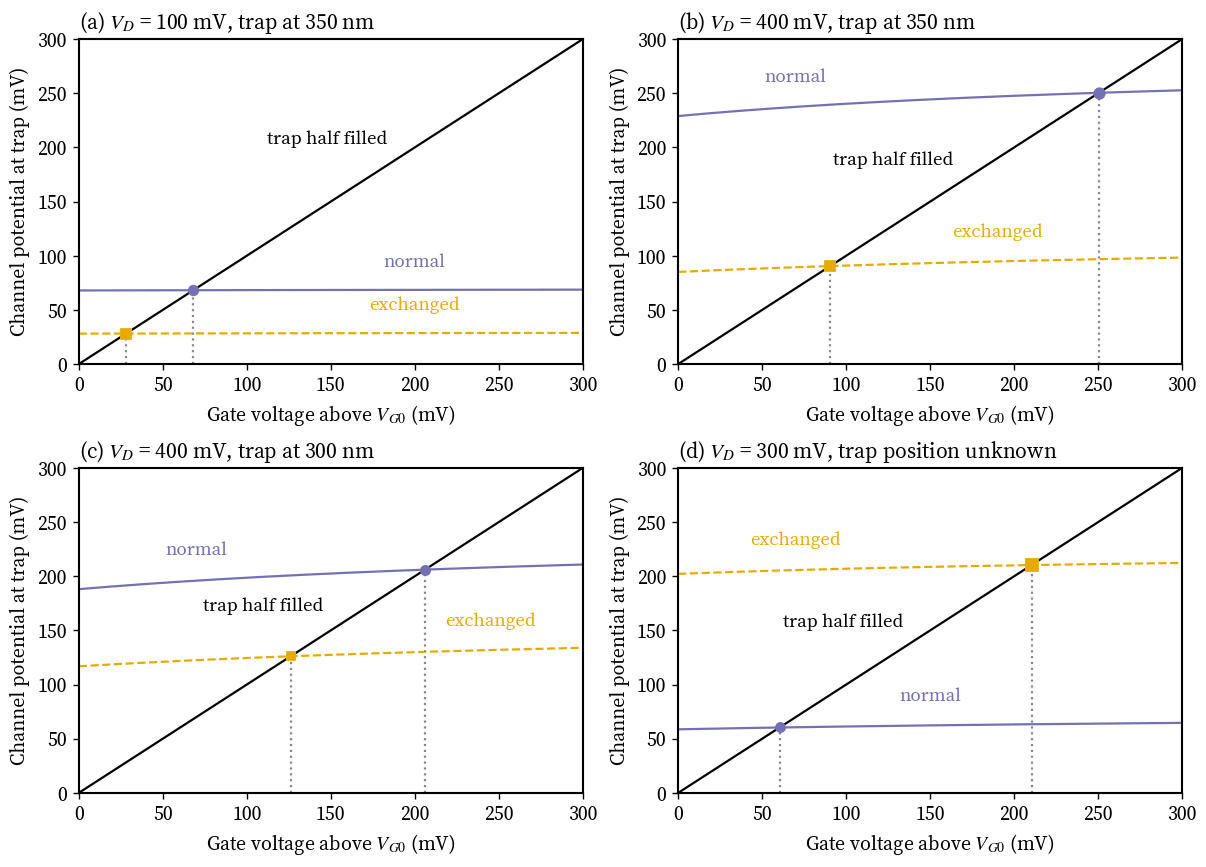

**Locating an oxide trap by source–drain exchange.** A single trap in the gate oxide of a transistor exchanges electrons with the channel directly below it. To a good approximation, the gate voltage at which it is half filled rises one for one with the local channel potential, which is the black diagonal in each panel. Gate voltages are counted from $V_{G0}$, the half-filling value at vanishing drain bias $V_D$. The coloured curves give the calculated potential at the trap for a model n-channel silicon device of length $L = 500$ nm, with either end acting as the grounded source. All voltages refer to the acting source, and trap positions $x$ are measured from the normal source. The markers show where the trap is half filled.

The separation of the markers along the gate axis, $\delta = V_G(\text{normal}) - V_G(\text{exchanged})$, obeys

$$\frac{x}{L} = \frac12\left(1 + \frac{\delta}{V_D}\right).$$

From (a) to (b) the drain bias grows fourfold, and so does $\delta$. From (b) to (c) the trap moves from 100 nm to 50 nm off mid-channel, and $\delta$ halves.

The law does not require a linear potential. Mobile charge thins towards the drain, so the field is stronger there and the potential sags below a straight line. In (b), a straight line would put the markers at 280 and 120 mV; both lie about 30 mV lower. At half filling the sag is

$$a - \sqrt{a^2 - \frac{x}{L}\left(1-\frac{x}{L}\right)V_D^2},$$

where $a = 584$ mV is the amount by which $V_{G0}$ exceeds the threshold voltage. Exchanging the ends turns $x/L$ into $1 - x/L$ and leaves this expression unchanged, so the sag drops out of $\delta$.

The cancellation belongs to the two crossings, each at its own gate voltage. The vertical gap between the coloured curves at any one gate voltage in (b) is less than the 160 mV that separates the markers.

**Application.** In (d) the trap position is not given. The order of the markers is reversed, so $\delta$ is negative and the trap lies in the half nearer the normal source. Reading both gate voltages and inserting their difference, with its sign, gives $x = 125$ nm. Dividing the normal reading alone by $V_D$ would place the trap about 25 nm too close to the normal source; the exchanged reading alone errs by the same distance the other way.

**Validity.** The relation assumes a uniform channel in strong inversion, with negligible access resistance and no change of depletion charge along the channel. If resistance per length varies, the method at small $V_D$ finds the fraction of channel resistance between source and trap instead of the fraction of length.